\section*{Fictitious angular momentum and the $g$ values of cubic orbital triplets}

\subsection*{Premises and result}

An ion of spin $S$ occupies an octahedral site, and its lowest orbital level is a triplet, $T_1$ or $T_2$. The nuclei are fixed. The spin--orbit coupling $\lambda\,\mathbf L\cdot\mathbf S$ and the Zeeman energy $\mu_B\mathbf B\cdot(k\mathbf L+g_e\mathbf S)$ are projected on the triplet, so their matrix elements to other levels are dropped. Angular momenta are in units of $\hbar$, $g_e=2.00232$, and $0<k\le1$ is the orbital reduction factor. The constant $\lambda$ is that of the ion in the crystal, positive for $d^1$ and negative for high-spin $d^6$ and $d^7$.

Within the triplet $\mathbf L=-\alpha\mathbf l$, where $\mathbf l$ is a fictitious angular momentum with $l=1$. With a tetragonal splitting $\delta$ and a field along the cube axis $z$,
\begin{equation}\label{H}
H=\Lambda\,\mathbf l\cdot\mathbf S+\delta\,l_z^2+\mu_BB\,(g_eS_z-\gamma l_z),\qquad \Lambda=-\alpha\lambda,\quad \gamma=\alpha k .
\end{equation}
Let $\mathbf J=\mathbf l+\mathbf S$, with $z$ component $m$, and $G=g_e+\gamma$. For $\delta=0$ a level $J>0$ splits to first order in $B$ as $g_J\mu_BBm$, where
\begin{equation}\label{lande}
g_J=g_e-G\,\frac{J(J+1)+2-S(S+1)}{2J(J+1)} .
\end{equation}
The ground levels are as follows; the last column takes $g_e\to2$, $k=1$ and, for Co$^{2+}$, $\alpha=3/2$.

\begin{center}
\begin{tabular}{llllll}
Ion & Triplet & $\alpha$ & $J$ & $g_J$ & Value\\ \hline
Co$^{2+}$, $d^7$ & $^4T_1$ & $1$ to $3/2$ & $1/2$ & $\frac53g_e+\frac23\alpha k$ & $13/3$\\
Fe$^{2+}$, $d^6$ & $^5T_2$ & $1$ & $1$ & $\frac32g_e+\frac12k$ & $7/2$\\
$d^1$ & $^2T_2$ & $1$ & $3/2$ & $\frac13(g_e-2k)$ & $0$
\end{tabular}
\end{center}

\subsection*{Scaling and limits for Co$^{2+}$}

Write $g_0=\frac53g_e+\frac23\gamma$. The octahedral splitting $10Dq$ and the Racah parameter $B_R$ enter through $\alpha$. Dividing $H$ and the thermal energy by $\Lambda$ shows that dimensionless properties depend on $k$ and four ratios,
\begin{equation}
x=\frac{Dq}{B_R},\qquad d=\frac{\delta}{\Lambda},\qquad b=\frac{G\mu_BB}{\Lambda},\qquad t=\frac{k_BT}{\Lambda}.
\end{equation}
The value $g_0$ is linear in $k$ and independent of the size of $\lambda$. Each law below gives a limit and its leading correction. A crossover is defined as the point where a law linear in a parameter, or in its inverse, meets the constant limit of the adjoining regime.

\paragraph{Cubic field.}
\begin{equation}\label{xlim}
\alpha\simeq\frac32-\frac{8x^2}{45}\quad(x\ll1),\qquad \alpha\simeq1+\frac{6}{5x}\quad(x\gg1).
\end{equation}
The crossover is $x_c=12/5$. As $x$ grows, $g_0$ falls from $\frac53g_e+k$ to $\frac53g_e+\frac23k$.

\paragraph{Tetragonal field.} For $B\to0$ the ground doublet has, along and across $z$,
\begin{equation}\label{dlim}
(g_\parallel,\;g_\perp)\simeq
\begin{cases}
\left(3g_e+2\gamma-15G/d^2,\;\; 6g_e/|d|\right), & d\ll-1,\\
\left(g_0-\frac{8}{27}Gd,\;\; g_0+\frac{4}{27}Gd\right), & |d|\ll1,\\
\left(g_e-G/d^2,\;\; 2g_e+4\gamma/d\right), & d\gg1 .
\end{cases}
\end{equation}
The crossovers of $g_\parallel$ are $d_c=-9/2$ and $d_c=9/4$, independent of $\gamma$. The mean $(g_\parallel+2g_\perp)/3$ has no term linear in $d$. Since $g_\perp$ rises at $d=0$ and falls at large $d$, it has a maximum at positive $d$.

\paragraph{Magnetic field.} For $\delta=0$, let $g(B)\mu_BB$ be the separation of the lowest levels with $m=\frac12$ and $m=-\frac12$. Then
\begin{equation}\label{blim}
g(B)\simeq g_0-\frac{56}{243}Gb^2\quad(b\ll1),\qquad g(B)\simeq g_e+\frac Gb\quad(b\gg1).
\end{equation}
The crossover is $b_c=3/2$, where $G\mu_BB$ equals the zero-field gap between $J=\frac12$ and $J=\frac32$.

\paragraph{Temperature.} For $\delta=0$, define the effective moment $p\mu_B$ from the partition function $Z$ by $p^2=3(k_BT/\mu_B)^2\,\partial^2\ln Z/\partial B^2$ at $B=0$. With $p_0^2=\frac34g_0^2$ and $p_\infty^2=\frac{15}{4}g_e^2+2\gamma^2$,
\begin{equation}\label{tlim}
p^2\simeq p_0^2+\frac{20}{9}G^2t\quad(t\ll1),\qquad p^2\simeq p_\infty^2+\frac{5g_e\gamma}{t}\quad(t\gg1).
\end{equation}
The low-temperature law reaches $p_\infty^2$ at the crossover $t_c=9(p_\infty^2-p_0^2)/(20G^2)$.

\subsection*{Proofs}

\paragraph{Projection and Land\'e factor.} The vector $\mathbf L$ transforms as $T_1$, which occurs once in $T_1\times T_1$ and once in $T_2\times T_2$. By the Wigner--Eckart theorem its projection is therefore proportional to $\mathbf l$. In terms of eigenstates of $L_z$, the states $m_l=\pm1$ are, up to phases, $\sqrt{5/8}\,|{\mp3}\rangle+\sqrt{3/8}\,|{\pm1}\rangle$ for $T_1$ of an $F$ term and $|{\mp1}\rangle$ for $T_2$ of a $D$ term. This labelling gives $[l_x,l_y]=il_z$. The expectation values of $L_z$ yield $\alpha=3/2$ and $\alpha=1$; a $P$ term has $\alpha=-1$.

The Zeeman operator is $\mu_BB(g_eJ_z-Gl_z)$. Within a level $J$ the projection theorem replaces $l_z$ by $J_z\,\mathbf l\cdot\mathbf J/[J(J+1)]$, and $2\,\mathbf l\cdot\mathbf J=J(J+1)+2-S(S+1)$. This proves \eqref{lande}. The zero-field energies are $\frac12\Lambda[J(J+1)-2-S(S+1)]$. The smallest $J$ is thus lowest for Co$^{2+}$ and Fe$^{2+}$, where $\Lambda>0$, and the largest for $d^1$. The Co$^{2+}$ levels lie at $-\frac52\Lambda$, $-\Lambda$ and $\frac32\Lambda$.

\paragraph{Cubic field.} The crystal-field matrix of $d^7$ between $^4T_1(F)$ and $^4T_1(P)$ is the standard one,
\begin{equation}
B_R\begin{pmatrix}-6x&4x\\4x&15\end{pmatrix}.
\end{equation}
Its lower state is $\cos\theta\,|F\rangle-\sin\theta\,|P\rangle$, with $\tan2\theta=8x/(15+6x)$. Since $\mathbf L$ does not connect $F$ with $P$, $\alpha=\frac32\cos^2\theta-\sin^2\theta$. With $Q=225+180x+100x^2$,
\begin{equation}\label{alpha}
\alpha=\frac14+\frac{5(15+6x)}{4\sqrt Q},\qquad \frac{\mathrm d\alpha}{\mathrm dx}=-\frac{1200\,x}{Q^{3/2}} .
\end{equation}
Hence $\alpha$ decreases monotonically, and expansion in $x$ and $1/x$ gives \eqref{xlim}.

\paragraph{Tetragonal field.} The Hamiltonian \eqref{H} conserves $m$. In the basis $|m_l,m_S\rangle=|{-1},\frac32\rangle$, $|0,\frac12\rangle$, $|1,-\frac12\rangle$, the $m=\frac12$ block is $\Lambda M+\frac12g_e\mu_BB$, with
\begin{equation}\label{M}
M=\begin{pmatrix}d-\frac32+b&\sqrt{3/2}&0\\ \sqrt{3/2}&0&\sqrt2\\ 0&\sqrt2&d-\frac12-b\end{pmatrix}.
\end{equation}
Set $b=0$. In units of $\Lambda$, the $m=\frac32$ block is the upper left $2\times2$ part of $M$ with its first entry raised by 2, and the $m=\frac52$ level is $d+\frac32$. By the variational principle the ground doublet has $m=\pm\frac12$.

The lowest eigenvalue $\varepsilon$ of $M$ lies below every diagonal entry, so $u=d-\frac32-\varepsilon$ is positive. The first and third rows give the eigenvector
\begin{equation}
(c_1,c_2,c_3)=\frac{1}{\sqrt N}\left(-\frac{\sqrt{3/2}}{u},\;1,\;-\frac{\sqrt2}{u+1}\right),\qquad N=1+\frac{3}{2u^2}+\frac{2}{(u+1)^2},
\end{equation}
and the second row gives
\begin{equation}\label{du}
d=u+\frac32-\frac{3}{2u}-\frac{2}{u+1},
\end{equation}
which increases monotonically over all real values. The Kramers partner has the same coefficients on $|{-m_l},-m_S\rangle$. The Zeeman matrix elements in the doublet give $g_\parallel=g_e+2G(c_1^2-c_3^2)$ and $g_\perp=2g_e(c_2^2+\sqrt3\,c_1c_3)-2\sqrt2\,\gamma c_2c_3$, that is,
\begin{equation}\label{gu}
g_\parallel=g_e+\frac GN\left[\frac{3}{u^2}-\frac{4}{(u+1)^2}\right],\qquad
g_\perp=\frac1N\left[2g_e+\frac{6g_e}{u(u+1)}+\frac{4\gamma}{u+1}\right].
\end{equation}
In the three regimes \eqref{du} gives $u\simeq3/(2|d|)$, $u\simeq1+d/3$ and $u\simeq d$. Substitution in \eqref{gu} yields \eqref{dlim}.

\paragraph{Magnetic field.} For $d=0$ the eigenvalue equation of \eqref{M} is
\begin{equation}
\varepsilon=\frac{3/2}{\varepsilon+\frac32-b}+\frac{2}{\varepsilon+\frac12+b}.
\end{equation}
The $m=-\frac12$ block follows by reversing the field, so the lowest root $\varepsilon(b)$ gives $g(B)=g_e+G[\varepsilon(b)-\varepsilon(-b)]/b$. Matching powers of $b$,
\begin{equation}\label{eps}
\varepsilon(b)=-\frac52+\frac b3-\frac{10}{27}b^2-\frac{28}{243}b^3+O(b^4).
\end{equation}
For large positive $b$, $\varepsilon(b)\simeq-b-\frac12-2/b$ and $\varepsilon(-b)\simeq-b-\frac32-3/(2b)$. These expansions give \eqref{blim}. The two states tend to $|1,-\frac12\rangle$ and $|1,-\frac32\rangle$, which differ by a spin flip.

\paragraph{Temperature.} For $t\ll1$, dropping terms of order $e^{-3/(2t)}$ and using \eqref{eps}, the field-dependent part of $\ln Z$ through order $B^2$ is
\begin{equation}
\frac12\left(\frac{g_0\mu_BB}{2k_BT}\right)^2+\frac{10\,b^2}{27\,t}.
\end{equation}
This gives the first law in \eqref{tlim}. For $t\gg1$, put $W=g_eS_z-\gamma l_z$ and expand $Z$ in $1/T$. Then $p^2\simeq3\langle W^2\rangle-3\langle\mathbf l\cdot\mathbf S\,W^2\rangle/t$, where the brackets are unweighted averages over the twelve states. From $\langle l_z^2\rangle=\frac23$ and $\langle S_z^2\rangle=\frac54$ follow $3\langle W^2\rangle=p_\infty^2$ and $\langle\mathbf l\cdot\mathbf S\,W^2\rangle=-\frac53g_e\gamma$, which give the second law.

\subsection*{Numbers for a model of Co$^{2+}$ in KMgF$_3$}

The ion is placed on the octahedral Mg site of the cubic perovskite. The assumed parameters are $Dq=100$ meV, $B_R=110$ meV, $\lambda=-20$ meV and $k=0.9$; all results below are the model's. They give $x=0.909$, below $x_c$, and \eqref{alpha} gives $\alpha=1.428$. Hence $g_0=4.194$, between the strong-field limit $3.937$ and the weak-field limit $4.237$. The energy scale is $\Lambda=28.6$ meV, and the $J=\frac32$ level lies $42.8$ meV above the doublet.

\paragraph{Field and temperature.} The crossover field is $225$ T. At $B=10$ T, $b=0.0666$ and \eqref{blim} gives $g(B)-g_0=-0.0034$. The thermal crossover is $t_c=0.214$, or $71.0$ K. At $T=20$ K, \eqref{tlim} gives $p=3.83$, between $p_0=3.63$ and $p_\infty=4.28$.

\paragraph{Uniaxial stress.} The compiled elastic constants are $C_{11}=138$ GPa and $C_{12}=43.6$ GPa (Vaitheeswaran 2007, temperature not stated). By Hooke's law a stress $\sigma$ along $z$, positive in tension, produces strains with $e_{zz}-e_{xx}=\sigma/(C_{11}-C_{12})$. Assume that the site follows the host strain and that $\delta=V(e_{zz}-e_{xx})$, with an assumed $V=1$ eV. For $\sigma=-100$ MPa, $d=-0.0371$, which lies between the two crossovers. Equations \eqref{du} and \eqref{gu} give $g_\parallel=4.230$ and $g_\perp=4.176$. Their difference is $0.0543$, against $-\frac49Gd=0.0542$ from the linear law.

The curves of $g_\parallel$ and $g_\perp$ against $d$ cross at the cubic value $g_0=4.194$, and this stress probes only their nearly straight parts close to the crossing. They are drawn from \eqref{du} and \eqref{gu} for $B\to0$, with $\gamma=1.285$ held fixed. Over the wider range $g_\perp$ passes through a broad maximum at positive $d$, while $g_\parallel$ falls from $3g_e+2\gamma=8.58$ towards $g_e$, rounding off the corners where its linear law meets these limits at the two crossovers.

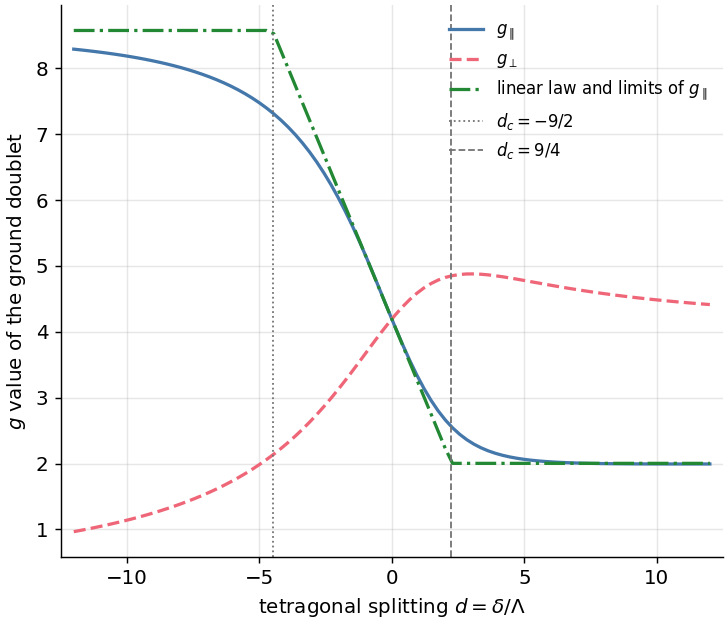

\paragraph{Hydrostatic pressure.} Assume $Dq\propto R^{-n}$ for the Co--F distance $R$, with an assumed $n=5$ and with $B_R$ and $k$ fixed. Let $R$ follow the host, whose compiled room-temperature bulk modulus is $K=75.1$ GPa (Vaitheeswaran 2007). A pressure $P$ then gives $\mathrm d\ln R/\mathrm dP=-1/(3K)$, so
\begin{equation}
\frac{\mathrm dg_0}{\mathrm dP}=\frac{2k}{3}\,\frac{nx}{3K}\,\frac{\mathrm d\alpha}{\mathrm dx}=-0.00129\ \mathrm{GPa}^{-1}.
\end{equation}